\textbf{Problem.} A multiphase oscillator on an FPGA is modelled as a ring of $S=13$ identical stages with binary outputs $c_i$ (indices modulo $S$). Link $i$ holds a token if $c_i\ne c_{i+1}$, otherwise a hole. Stage $i$ toggles as soon as a token has waited $L_f$ on link $i-1$, a hole has waited $L_r$ on link $i$, and $P$ has elapsed since its previous toggle. Assume constant delays: forward latency $L_f=300$~ps, reverse latency $L_r=200$~ps, local cycle time $P=550$~ps. Find the throughput $\Theta$ (long-run toggles per stage per unit time) and mean frequency for $K=4$, $8$ and $10$ tokens, the best filling, and its edge spacing with evenly spaced tokens.

\medskip
\textbf{Student.} Surely more tokens mean more throughput?

\textbf{Lecturer.} Each toggle moves a token forward into a hole, so both are needed: $0<K<S$. The count $K$ is conserved, and even because the level returns to itself around the ring. Let link $i$ initially hold $m_i\in\{0,1\}$ tokens. The $n$th toggle of stage $i$ occurs at
\begin{equation}
t_i(n)=\max\bigl[t_{i-1}(n-m_{i-1})+L_f,\;t_{i+1}(n-1+m_i)+L_r,\;t_i(n-1)+P\bigr],
\end{equation}
with starting times given for $n\le0$. Following the first entry around the ring, $K$ toggles take at least $SL_f$. Following the second, $S-K$ toggles take at least $SL_r$. By the third, each takes at least $P$. The mean interval is therefore at least
\begin{equation}
T=\max\left[\frac{SL_f}{K},\frac{SL_r}{S-K},P\right].
\end{equation}

\textbf{Student.} That's just a bound. Another loop could be slower.

\textbf{Lecturer.} Try the evenly spaced schedule
\begin{equation}
u_i(n)=nT+i\,\frac{KT}{S}-T\sum_{j=0}^{i-1}m_j ,
\end{equation}
which closes, since $u_S=u_0$. Its three waiting times are
\begin{align}
u_i(n)-u_{i-1}(n-m_{i-1})&=KT/S\ge L_f,\\
u_i(n)-u_{i+1}(n-1+m_i)&=(S-K)T/S\ge L_r,\\
u_i(n)-u_i(n-1)&=T\ge P.
\end{align}
Shift it later than all starting times. The maximum is monotonic, so by induction no actual toggle comes after its scheduled time. The bound is attained:
\begin{equation}
\Theta=\frac1T=\min\left[\frac{K}{SL_f},\frac{S-K}{SL_r},\frac1P\right].
\end{equation}

\textbf{Student.} And that's the frequency?

\textbf{Lecturer.} An output period takes two toggles, so $f=\Theta/2$:
\begin{center}
\begin{tabular}{cccccc}
$K$ & $SL_f/K$ (ps) & $SL_r/(S-K)$ (ps) & limit & $\Theta$ (ns$^{-1}$) & $f$ (MHz)\\ \hline
4 & 975.0 & 288.9 & tokens & 1.03 & 513\\
8 & 487.5 & 520.0 & $P$ & 1.82 & 909\\
10 & 390.0 & 866.7 & holes & 1.15 & 577
\end{tabular}
\end{center}

\textbf{Student.} I'd have expected the peak at half filling.

\textbf{Lecturer.} Drop $P$ and treat $K/S$ as continuous. The rising token branch meets the falling hole branch at
\begin{equation}
\frac KS=\frac{L_f}{L_f+L_r}=0.600,\qquad
\Theta=\frac1{L_f+L_r}=2\ \mathrm{ns}^{-1}.
\end{equation}
Half filling would need $L_f=L_r$. Here $P>L_f+L_r$ cuts the peak to a plateau $\Theta=1/P$, from $K=SL_f/P=7.09$ to $K=S(1-L_r/P)=8.27$. The best filling is thus $K=8$.

The plot below shows $\Theta$ against a continuous $K$ for $S=13$, $L_f=300$~ps and $L_r=200$~ps, with and without the limit set by $P=550$~ps. Both the peak and the plateau that replaces it lie to the right of half filling. Of our three fillings, $K=4$ sits on the rising token branch, $K=8$ on the plateau and $K=10$ on the falling hole branch, where more tokens mean less throughput.

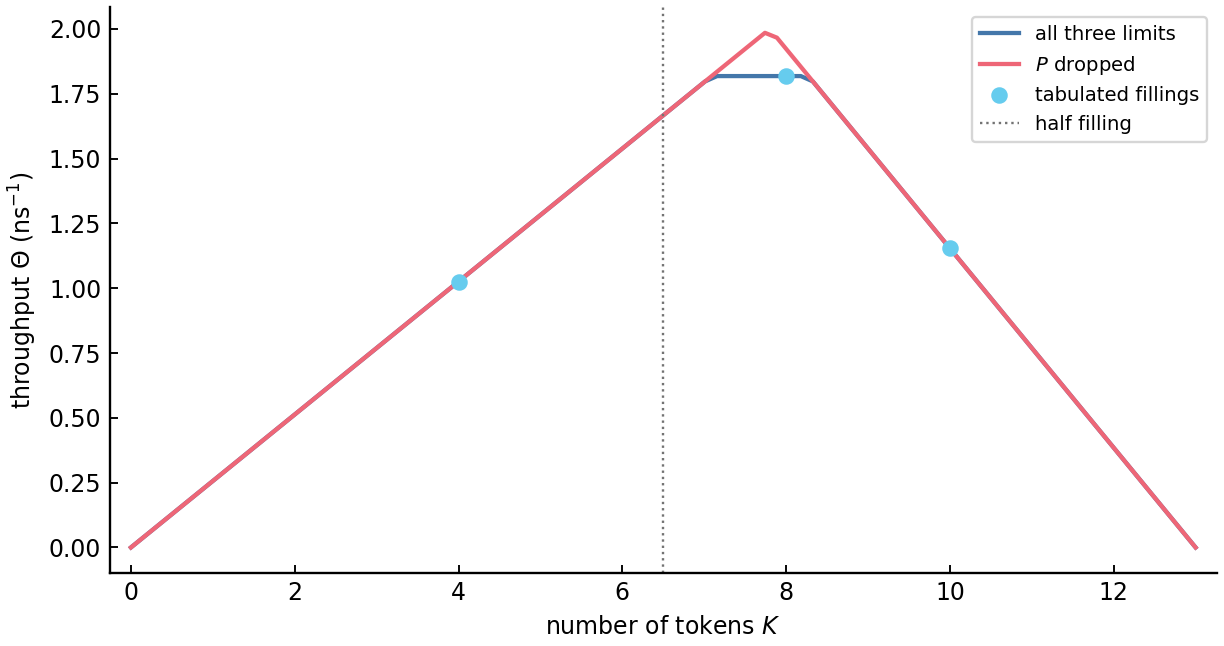

\textbf{Student.} Can the edges be closer than a stage latency?

\textbf{Lecturer.} Yes, on different outputs. One of the three waiting times equals its bound, so a ring started on the schedule stays on it. Stage $i$ then toggles at $iKT/S$ modulo $T$. Since $8$ and $13$ are coprime, $iK$ runs through all residues modulo $S$. Rising and falling edges together are spaced by
\begin{equation}
\Delta t=\frac TS=\frac{550\ \mathrm{ps}}{13}=42.3\ \mathrm{ps}.
\end{equation}